# Choosing a band gap to limit bipolar heat conduction

Suppose electrons and holes may add at most 0.1 W/(m K) to a material's thermal conductivity through bipolar conduction. How wide must the gap be?

Start with one electron–hole pair. Both carriers drift to the cold side, so their charges cancel and their heats add. For a mean free path independent of energy, the pair carries $E_g+4k_BT$: the gap plus the carriers' mean kinetic energies. This energy enters the conductivity twice, once as the heat delivered and once in the thermal force driving the pair.

Next, count the pairs. In intrinsic material their density contains $e^{-E_g/2k_BT}$. With scattering times varying as $T^{-3/2}$, the other temperature factors in the electrical conductivity cancel, leaving

$$\kappa_{bip}=A\,T\,(g+4)^2e^{-g/2},\qquad g=\frac{E_g}{k_BT}.$$

The constant $A=1.21\times10^{-4}$ W/(m K²) belongs to a model semiconductor with parabolic bands, masses of 0.3 and 0.6 electron masses, and nondegenerate carriers.

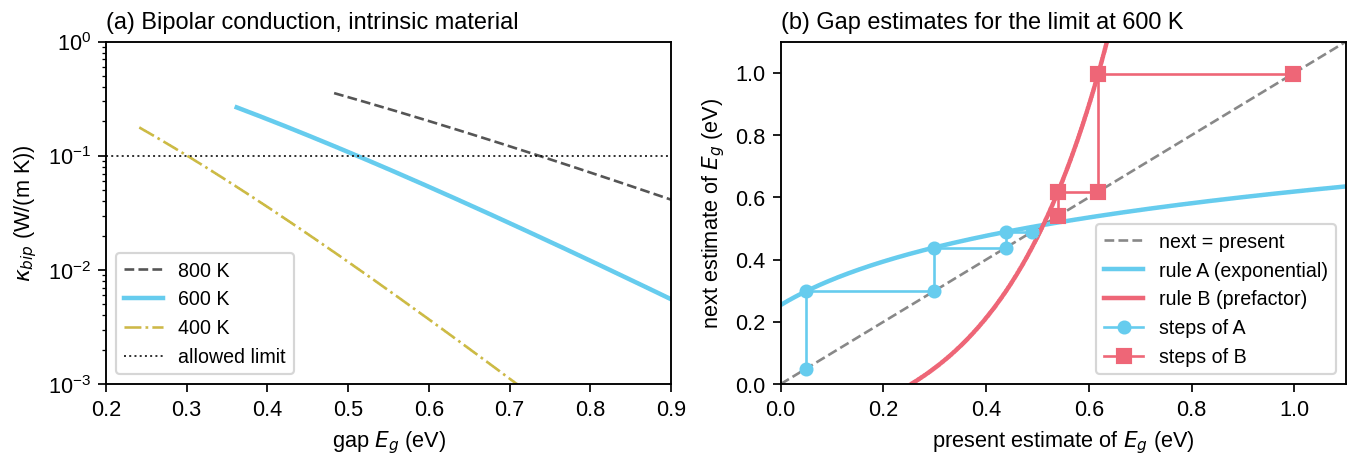

In panel (a) the exponential makes the curves fall almost straight, and more steeply when cold. The smallest acceptable gap lies where the curve for your operating temperature meets the dotted line. Follow the solid 600 K curve from there down to half the limit: the price of that factor of two is about 0.1 eV of extra gap.

Now compare the crossings at 600 and 800 K. The required gap grows by more than the temperature ratio 4/3. At fixed $g$, $\kappa_{bip}$ still rises in proportion to $T$, so $g$ itself must increase. Design for the hottest part of the material, using its gap at that temperature.

For another limit or another $A$, you must solve the equation yourself, and $E_g$ sits in two places. Panel (b) shows the two ways to iterate. Rule A puts the present estimate into the prefactor and solves the exponential for the next:

$$E_g^{\rm next}=2k_BT\ln\frac{A\,T\,(g+4)^2}{\kappa_{\max}},$$

where $\kappa_{\max}$ is the allowed limit. Rule B does the reverse, so its curve is the mirror image of A's in the dashed diagonal, and their slopes at the common crossing are reciprocal.

Differentiating rule A gives the slope $4/(g+4)$. At the crossing $g\approx10$, so the slope is about 0.29 for A and 3.5 for B. Near the solution, each step of A cuts the error to less than a third, while each step of B multiplies it by more than three. Hence the blue staircase closes in from a poor first guess, and the red one runs away from a good one.

The side from which you approach matters too. The blue steps climb from below, so stopping early gives a gap that is too narrow and breaks the limit. Start rule A from a generous gap instead: every estimate then stays on the safe side.